# Slater–Condon rules from full contractions

**Student:** A determinant of $N$ electrons has $N!$ terms, so a matrix element between two determinants has $(N!)^2$. How can that come down to a single integral, or to nothing?

**Lecturer:** Through the anticommutation relations. Fix the premises first. We have a finite set of orthonormal spin orbitals $\varphi_p$, whose creation and annihilation operators obey

$$[c_p,c_q^\dagger]_+=\delta_{pq},\qquad [c_p,c_q]_+=[c_p^\dagger,c_q^\dagger]_+=0, \tag{1}$$

where $[A,B]_+=AB+BA$. The Hamiltonian consists of a Hermitian one-electron operator $h$ and a real pair potential $v(1,2)=v(2,1)$. Between determinants of our orbitals it acts as

$$H=\sum_{pq}h_{pq}\,c_p^\dagger c_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,c_p^\dagger c_q^\dagger c_sc_r. \tag{2}$$

Here $h_{pq}=\langle\varphi_p|h|\varphi_q\rangle$ and $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, with

$$\langle pq|rs\rangle=\iint\varphi_p^*(1)\,\varphi_q^*(2)\,v(1,2)\,\varphi_r(1)\,\varphi_s(2)\,d1\,d2.$$

Each integration includes a sum over spin.

**Student:** A sum over pairs carries a factor $1/2$. Why have you written $1/4$?

**Lecturer:** Start from $\frac12\sum\langle pq|rs\rangle c_p^\dagger c_q^\dagger c_sc_r$. Interchanging the names $r,s$ and anticommuting the two annihilators shows that $-\langle pq|sr\rangle$ gives the same sum as $\langle pq|rs\rangle$. Including both doubles the sum, so the prefactor is halved. The definition and the symmetry of $v$ also give

$$\langle pq\|rs\rangle=-\langle qp\|rs\rangle=-\langle pq\|sr\rangle=\langle qp\|sr\rangle. \tag{3}$$

Now choose a reference determinant, $|\Phi\rangle=c_1^\dagger\cdots c_N^\dagger|\text{vac}\rangle$. The indices $i,j$ label its occupied orbitals, $a,b$ the unoccupied ones, and $p,q,r,s$ either kind. The occupation number $n_p$ is 1 for an occupied orbital and 0 otherwise. Singly and doubly excited determinants are defined by

$$|\Phi_i^a\rangle=c_a^\dagger c_i|\Phi\rangle,\qquad |\Phi_{ij}^{ab}\rangle=c_a^\dagger c_b^\dagger c_jc_i|\Phi\rangle. \tag{4}$$

**Student:** The order $c_jc_i$ looks backwards, and the other order would change the sign.

**Lecturer:** It is our phase convention. Moving $c_i$ past two operators gives $c_a^\dagger c_b^\dagger c_jc_i=(c_a^\dagger c_i)(c_b^\dagger c_j)$. The pair $c_a^\dagger c_i$ commutes with every creation operator other than $c_i^\dagger$, so it replaces $i$ by $a$ in the same position of the determinant. Thus (4) puts $a$ in the place of $i$ and $b$ in the place of $j$, with no further sign.

## Normal order relative to the reference

**Student:** Normal ordering puts annihilators on the right so that they destroy the vacuum. But $c_i|\Phi\rangle$ is not zero. What use is it here?

**Lecturer:** We sort the operators by their action on $|\Phi\rangle$. We have $c_a|\Phi\rangle=0$ because $a$ is empty, and $c_i^\dagger|\Phi\rangle=0$ because $i$ is already filled. Call $c_a$ and $c_i^\dagger$ *quasi-annihilators*. Their adjoints are the *quasi-creators*: $c_a^\dagger$ creates a particle and $c_i$ creates a hole. Taking adjoints gives $\langle\Phi|c_a^\dagger=\langle\Phi|c_i=0$.

The normal product $\{A_1\cdots A_m\}$ is the product rearranged with all quasi-creators on the left, multiplied by the sign of the permutation. Operators of the same class anticommute by (1), so this definition is unambiguous, and exchanging two operators inside the braces changes the sign. A normal product either ends in a quasi-annihilator or begins with a quasi-creator. Therefore

$$\langle\Phi|\{A_1\cdots A_m\}|\Phi\rangle=0\qquad(m\ge1). \tag{5}$$

**Student:** But rearranging operators changes the product. You have thrown away the anticommutators.

**Lecturer:** We keep them as *contractions*, defined by $\langle AB\rangle=AB-\{AB\}$. If $A$ is a quasi-annihilator and $B$ a quasi-creator, then $\{AB\}=-BA$ and the contraction is $[A,B]_+$. In the other three cases $\{AB\}=AB$ and the contraction vanishes. A contraction is therefore a number, and by (5) it equals $\langle\Phi|AB|\Phi\rangle$. From (1),

$$\langle c_p^\dagger c_q\rangle=n_p\delta_{pq},\qquad \langle c_pc_q^\dagger\rangle=(1-n_p)\delta_{pq},\qquad \langle c_pc_q\rangle=\langle c_p^\dagger c_q^\dagger\rangle=0. \tag{6}$$

Wick's theorem extends this to any number of operators: a product equals its normal product plus the normal products with one, two or more pairs contracted in all possible ways. Each term carries the sign of the permutation that brings the contracted partners together without reversing their order.

**Student:** You have shown it for two operators. Why should it hold for eight?

**Lecturer:** By induction, using

$$A\{B_1\cdots B_m\}=\{AB_1\cdots B_m\}+\sum_{k=1}^m(-1)^{k-1}\langle AB_k\rangle\{B_1\cdots B_{k-1}B_{k+1}\cdots B_m\}. \tag{7}$$

Exchanging two neighbouring $B$'s changes the sign of both sides, so we may take the $B$'s to be in normal order already. If $A$ is a quasi-creator, the left side is in normal order and all the contractions vanish, so (7) holds. If $A$ is a quasi-annihilator, anticommute it to the right end. On reaching $B_k$ it has collected the sign $(-1)^{k-1}$, and passing $B_k$ leaves behind $[A,B_k]_+=\langle AB_k\rangle$. The final term, $(-1)^mB_1\cdots B_mA$, is $\{AB_1\cdots B_m\}$. That proves (7).

Now build any product from the right, one operator at a time. By (7), each new operator either stays uncontracted or contracts with one that is still free. Every pattern of contractions arises once, which is the theorem.

**Student:** That produces more terms than I started with. Where is the saving?

**Lecturer:** In three consequences. First, by (5), any term with an uncontracted operator has zero expectation value in $\Phi$. The expectation value of a product is the sum of its *full contractions*, those in which every operator has a partner.

Second, in a product of several normal products, contractions within one pair of braces drop out. Write each group in its normal order: no quasi-annihilator then stands to the left of a quasi-creator of the same group, so each internal contraction is zero.

Third, the sign of a full contraction can be counted. Say that two pairs cross when their positions interleave, as $(1,3)$ and $(2,4)$ do. Bring the partner of the leftmost operator next to it. Among the operators it passes, those paired with each other give an even number of exchanges, and each of the rest belongs to a crossing pair. Remove the finished pair and repeat. The sign is $-1$ to the power of the number of crossings.

## The Hamiltonian in normal order

**Student:** The daggers in (2) are already on the left. What remains to be ordered?

**Lecturer:** For occupied $p$, the operator $c_p^\dagger$ is a quasi-annihilator and belongs on the right. For the one-electron string, (6) gives

$$c_p^\dagger c_q=\{c_p^\dagger c_q\}+n_p\delta_{pq}.$$

In the two-electron string either creation operator can contract with either annihilation operator. That gives four single and two double contractions:

$$\begin{aligned}c_p^\dagger c_q^\dagger c_sc_r={}&\{c_p^\dagger c_q^\dagger c_sc_r\}+n_p\delta_{pr}\{c_q^\dagger c_s\}+n_q\delta_{qs}\{c_p^\dagger c_r\}\\&-n_p\delta_{ps}\{c_q^\dagger c_r\}-n_q\delta_{qr}\{c_p^\dagger c_s\}\\&+n_pn_q(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr}).\end{aligned} \tag{8}$$

A single contraction has a minus sign when one operator stands between the partners, and the last double contraction has one crossing.

**Student:** Two plus signs and two minus signs. Don't the single contractions cancel?

**Lecturer:** They add, because the integrals are antisymmetric too. Insert (8) into (2) and rename the free indices $p,q$ in each term. By (3), the four single contractions give

$$\frac14\sum_{pqi}\big(\langle ip\|iq\rangle+\langle pi\|qi\rangle-\langle ip\|qi\rangle-\langle pi\|iq\rangle\big)\{c_p^\dagger c_q\}=\sum_{pqi}\langle pi\|qi\rangle\{c_p^\dagger c_q\}.$$

The double contractions give $\frac14\sum_{ij}(\langle ij\|ij\rangle-\langle ij\|ji\rangle)=\frac12\sum_{ij}\langle ij\|ij\rangle$. Collecting terms by their number of operators,

$$H=E_0+F_N+V_N, \tag{9}$$

$$F_N=\sum_{pq}f_{pq}\{c_p^\dagger c_q\},\qquad V_N=\frac14\sum_{pqrs}\langle pq\|rs\rangle\{c_p^\dagger c_q^\dagger c_sc_r\},$$

where the subscript $N$ marks normal order. The constant and the *Fock matrix* are

$$E_0=\sum_ih_{ii}+\frac12\sum_{ij}\langle ij\|ij\rangle,\qquad f_{pq}=h_{pq}+\sum_j\langle pj\|qj\rangle. \tag{10}$$

**Student:** A Fock matrix? Then you have slipped in a mean-field approximation.

**Lecturer:** No term was dropped, and no equation was imposed on the orbitals beyond orthonormality. Equation (9) is an operator identity for any reference determinant in our orbital set.

## The four rules

**Lecturer:** The bra of a $\nu$-fold excited determinant is $\langle\Phi|$ followed by $2\nu$ quasi-annihilators. For example, the adjoints of (4) are

$$\langle\Phi_i^a|=\langle\Phi|\{c_i^\dagger c_a\},\qquad\langle\Phi_{ij}^{ab}|=\langle\Phi|\{c_i^\dagger c_j^\dagger c_bc_a\}.$$

The braces change nothing, because all the operators belong to one class. In a full contraction, each operator of the bra must find its partner in the Hamiltonian, and each operator of the Hamiltonian must find its partner in the bra. A term of (9) therefore contributes nothing unless it contains $2\nu$ operators. The three terms contain zero, two and four.

**Student:** So for $\nu=0$ the constant is all that survives?

**Lecturer:** Yes. By (5), $F_N$ and $V_N$ have zero expectation value, and $\Phi$ is normalised, so

$$\langle\Phi|H|\Phi\rangle=E_0. \tag{11}$$

For $\nu=1$ we need $F_N$. In $\{c_i^\dagger c_a\}\{c_p^\dagger c_q\}$, equation (6) pairs $c_a$ with $c_p^\dagger$ and $c_i^\dagger$ with $c_q$. The pairs are nested and do not cross, so

$$\langle\Phi_i^a|H|\Phi\rangle=\sum_{pq}f_{pq}\,\delta_{ap}\delta_{iq}=f_{ai}. \tag{12}$$

**Student:** I don't believe that $V_N$ contributes nothing. The excited electron interacts with all the others.

**Lecturer:** That interaction is the sum $\sum_j\langle aj\|ij\rangle$ inside $f_{ai}$. It came from the single contractions in (8), which we moved into $F_N$. Contracting operators within $V_N$ would count it again. The term $j=i$ vanishes by (3), so the sum does run over the other electrons.

For $\nu=2$ we need $V_N$. Number the operators in

$$\{c_i^\dagger c_j^\dagger c_bc_a\}\{c_p^\dagger c_q^\dagger c_sc_r\}$$

from 1 to 8. The operators $c_b,c_a$ can pair with $c_p^\dagger,c_q^\dagger$ in two ways, and $c_i^\dagger,c_j^\dagger$ can pair with $c_s,c_r$ in two ways. There are four full contractions:

| Pairs | Crossings | Value | Integral selected |
|---|---|---|---|
| (4,5), (3,6), (2,7), (1,8) | 0 | $+\delta_{ap}\delta_{bq}\delta_{js}\delta_{ir}$ | $\langle ab\Vert ij\rangle$ |
| (4,6), (3,5), (2,7), (1,8) | 1 | $-\delta_{aq}\delta_{bp}\delta_{js}\delta_{ir}$ | $\langle ba\Vert ij\rangle$ |
| (4,5), (3,6), (2,8), (1,7) | 1 | $-\delta_{ap}\delta_{bq}\delta_{jr}\delta_{is}$ | $\langle ab\Vert ji\rangle$ |
| (4,6), (3,5), (2,8), (1,7) | 2 | $+\delta_{aq}\delta_{bp}\delta_{jr}\delta_{is}$ | $\langle ba\Vert ji\rangle$ |

By (3) the four signed terms are equal, and they cancel the factor $1/4$:

$$\langle\Phi_{ij}^{ab}|H|\Phi\rangle=\frac14\big(\langle ab\|ij\rangle-\langle ba\|ij\rangle-\langle ab\|ji\rangle+\langle ba\|ji\rangle\big)=\langle ab\|ij\rangle. \tag{13}$$

**Student:** And a triple excitation? A strong enough repulsion ought to give it some matrix element.

**Lecturer:** The strength does not enter the count. For $\nu\ge3$ the bra contains at least six operators, and the Hamiltonian offers at most four partners. No full contraction exists, so for any such determinant $\Phi^{(\nu)}$,

$$\langle\Phi^{(\nu)}|H|\Phi\rangle=0\qquad(\nu\ge3). \tag{14}$$

This rests on the premise that (2) contains no interaction among three or more electrons. Equations (11) to (14) are the Slater–Condon rules.

**Student:** Those rules are supposed to cover any two determinants. Each of your kets is the reference.

**Lecturer:** The reference was arbitrary. Given two $N$-electron determinants from the same orthonormal set, call the ket $\Phi$. Reorder the orbitals of the bra until the shared ones occupy the same positions as in the ket, and keep the sign of that permutation. The bra is then an excited determinant in our convention, and the rules apply with that sign as a factor.

The reference and its distinct excitations form an orthonormal basis of the $N$-electron space built on our orbitals. The rules can therefore be combined into one equation:

$$H|\Phi\rangle=E_0|\Phi\rangle+\sum_{ia}f_{ai}|\Phi_i^a\rangle+\sum_{i<j,\;a<b}\langle ab\|ij\rangle|\Phi_{ij}^{ab}\rangle. \tag{15}$$

## Brillouin's theorem

**Student:** Brillouin's theorem says that single excitations do not couple to the reference. Doesn't that contradict (12)?

**Lecturer:** The theorem needs one more premise: $\Phi$ is a Hartree–Fock determinant, meaning that its energy is stationary under all changes of the occupied orbitals, within our set, that keep them orthonormal. Replace $\varphi_i$ by $\cos\theta\,\varphi_i+\eta\sin\theta\,\varphi_a$, with $\theta$ real and $\eta$ a complex number of modulus 1. This preserves orthonormality. A determinant is linear in each orbital, so it becomes

$$|\Phi(\theta)\rangle=\cos\theta\,|\Phi\rangle+\eta\sin\theta\,|\Phi_i^a\rangle.$$

By (11), (12) and the Hermiticity of $H$, its energy is

$$E(\theta)=E_0\cos^2\theta+\langle\Phi_i^a|H|\Phi_i^a\rangle\sin^2\theta+2\sin\theta\cos\theta\,\mathrm{Re}(\eta^*f_{ai}),$$

and hence

$$\left.\frac{dE}{d\theta}\right|_{\theta=0}=2\,\mathrm{Re}(\eta^*f_{ai}). \tag{16}$$

Stationarity for real $\eta$ removes the real part of $f_{ai}$, and stationarity for imaginary $\eta$ removes the imaginary part. Thus $f_{ai}=0$ for every $i$ and $a$, and (12) becomes Brillouin's theorem:

$$\langle\Phi_i^a|H|\Phi\rangle=0\qquad\text{for a Hartree–Fock determinant}. \tag{17}$$

**Student:** You varied one orbital at a time. Is $f_{ai}=0$ also sufficient for stationarity? And does it make $\Phi$ an eigenstate?

**Lecturer:** It is sufficient. To first order, any allowed change is a sum of such rotations and a unitary mixing among the occupied orbitals. That mixing multiplies $\Phi$ by a phase and leaves the energy unchanged. But the last sum in (15) remains: a Hartree–Fock determinant is an eigenstate of (2) if and only if all the integrals $\langle ab\|ij\rangle$ vanish as well.

## The coupling of $1s^2$ to $2s^2$

**Student:** Then show me one that does not vanish, with its sign.

**Lecturer:** Take a model ion with two nonrelativistic electrons and a fixed point nucleus of charge number $Z$. Measure lengths in Bohr radii and energies in hartrees, and let $r$ now denote the distance from the nucleus. Then $h=-\frac12\nabla^2-Z/r$ and $v=1/r_{12}$.

Choose the hydrogenic $1s$ and $2s$ eigenfunctions of $h$, with eigenvalues $-Z^2/2$ and $-Z^2/8$. With $x=Zr$, they are $\sqrt{Z/4\pi}\,P_n(x)/r$, where

$$P_1=2xe^{-x},\qquad P_2=\frac{x(2-x)}{2\sqrt2}\,e^{-x/2}.$$

These functions are orthonormal on $0\le x<\infty$, and we take both positive near the nucleus. Set $i=1s{\uparrow}$, $j=1s{\downarrow}$, $a=2s{\uparrow}$ and $b=2s{\downarrow}$. Then $\Phi$ is the $1s^2$ determinant and $\Phi_{ij}^{ab}$ is the $2s^2$ determinant.

Write $(kl|mn)$ for the spatial integral with the orbitals $ks,ls$ on electron 1 and $ms,ns$ on electron 2. An integral $\langle pq|rs\rangle$ vanishes unless the first and third orbitals have the same spin, and likewise the second and fourth. This removes the exchange integrals $\langle ij|ji\rangle$, $\langle aj|ji\rangle$ and $\langle ab|ji\rangle$. Also $h_{ai}=0$, because the orbitals are orthogonal eigenfunctions of $h$. Equations (10) and (13) reduce to

$$E_0=-Z^2+(11|11),\qquad f_{ai}=(21|11),\qquad\langle\Phi_{ij}^{ab}|H|\Phi\rangle=(21|21).$$

**Student:** Each determinant is normalised with $1/\sqrt2$. How do I know that you haven't lost a factor of 2?

**Lecturer:** Expand them. Each is a product of two identical spatial orbitals times the same normalised spin singlet, whose overlap with itself is 1. The one-electron terms between the two spatial products contain the overlap of $1s$ with $2s$, which is zero. The repulsion leaves $(21|21)$ with coefficient $+1$, as (13) requires.

For the integrals, the shell theorem replaces $1/r_{12}$ by its angular average, $1/\max(r_1,r_2)$. Changing to the scaled radii gives

$$(kl|mn)=Z\int_0^\infty P_kP_lY_{mn}\,dx,\qquad Y_{mn}(x)=\frac1x\int_0^xP_mP_n\,dy+\int_x^\infty\frac{P_mP_n}{y}\,dy.$$

Insert $P_1^2=4x^2e^{-2x}$ and $P_2P_1=x^2(2-x)e^{-3x/2}/\sqrt2$, and integrate by parts:

$$Y_{11}=\frac1x-\Big(1+\frac1x\Big)e^{-2x},\qquad Y_{21}=\frac{2\sqrt2}{27}(2+3x)\,e^{-3x/2}.$$

The remaining integrals follow from $\int_0^\infty x^me^{-\lambda x}dx=m!/\lambda^{m+1}$ for $\lambda>0$:

$$(11|11)=Z\int_0^\infty\big[4xe^{-2x}-4(x^2+x)e^{-4x}\big]dx=\frac58Z,$$

$$(21|11)=(11|21)=\frac{8\sqrt2}{27}Z\int_0^\infty(2x^2+3x^3)\,e^{-7x/2}dx=\frac{2^{12}\sqrt2}{3^3\,7^4}Z,$$

$$(21|21)=\frac{2}{27}Z\int_0^\infty(4x^2+4x^3-3x^4)\,e^{-3x}dx=\frac{16}{729}Z.$$

**Student:** Your $f_{ai}$ is not zero, so this is no Hartree–Fock determinant. Might a rotation of the orbitals that removes $f_{ai}$ remove the double coupling too?

**Lecturer:** Replace $1s$ and $2s$ by any two real orthonormal combinations $u$ and $w$ of them, the same for both spins. The coupling is then the Coulomb integral of the density $\rho=uw$ with itself. Let $U$ be the potential of $\rho$, so that $\nabla^2U=-4\pi\rho$ and $U$ vanishes at infinity. Green's identity gives

$$\int\rho\,U\,d^3r=\frac1{4\pi}\int|\nabla U|^2\,d^3r.$$

This is positive, because $\rho$ is not identically zero. No such rotation removes the double coupling.

**Student:** What do the three matrix elements come to for an actual value of $Z$?

**Lecturer:** Take $Z=3$, the model of $\mathrm{Li}^+$, with the hydrogenic orbitals:

| Matrix element | Rule | In hartrees | In eV |
|---|---|---|---|
| $\langle\Phi\vert H\vert\Phi\rangle$ | $E_0$ | −7.125 | −193.9 |
| $\langle\Phi_i^a\vert H\vert\Phi\rangle$ | $f_{ai}$ | 0.268 | 7.29 |
| $\langle\Phi_{ij}^{ab}\vert H\vert\Phi\rangle$ | $\langle ab\Vert ij\rangle$ | 0.0658 | 1.79 |

By (16) with $\eta=1$, mixing $2s$ into one occupied spin orbital changes the energy with an initial slope of 14.6 eV per radian, so the premise of Brillouin's theorem is not met by these orbitals. The four full contractions of $V_N$ couple $1s^2$ to $2s^2$ by $+16Z/729$ hartree, which for this model ion is 1.79 eV.

The rotation that led to (16) is plotted for this ion, with $Z=3$ and $\eta=1$, using $\langle\Phi_i^a|H|\Phi_i^a\rangle=-\frac58Z^2+(22|11)$, which comes to −4.995 hartrees. For a Hartree–Fock determinant the tangent at $\theta=0$ would be horizontal, but here it has the slope $2f_{ai}$. A small negative admixture of $2s$ therefore lowers the energy, which reaches a minimum 0.90 eV below $E_0$ at an angle of −0.12 rad.

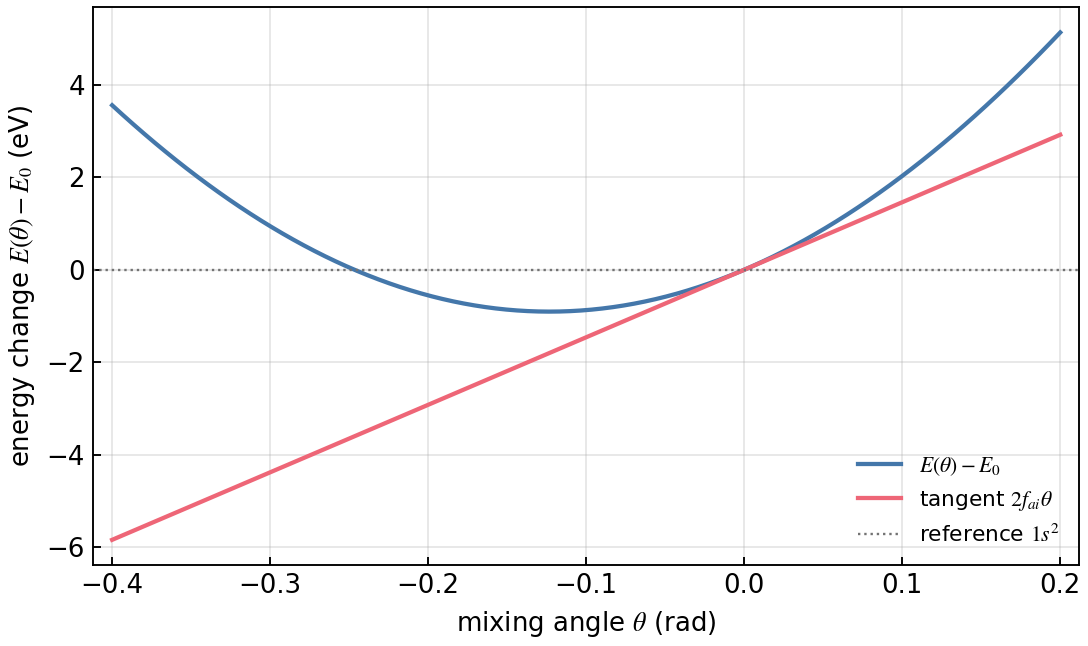

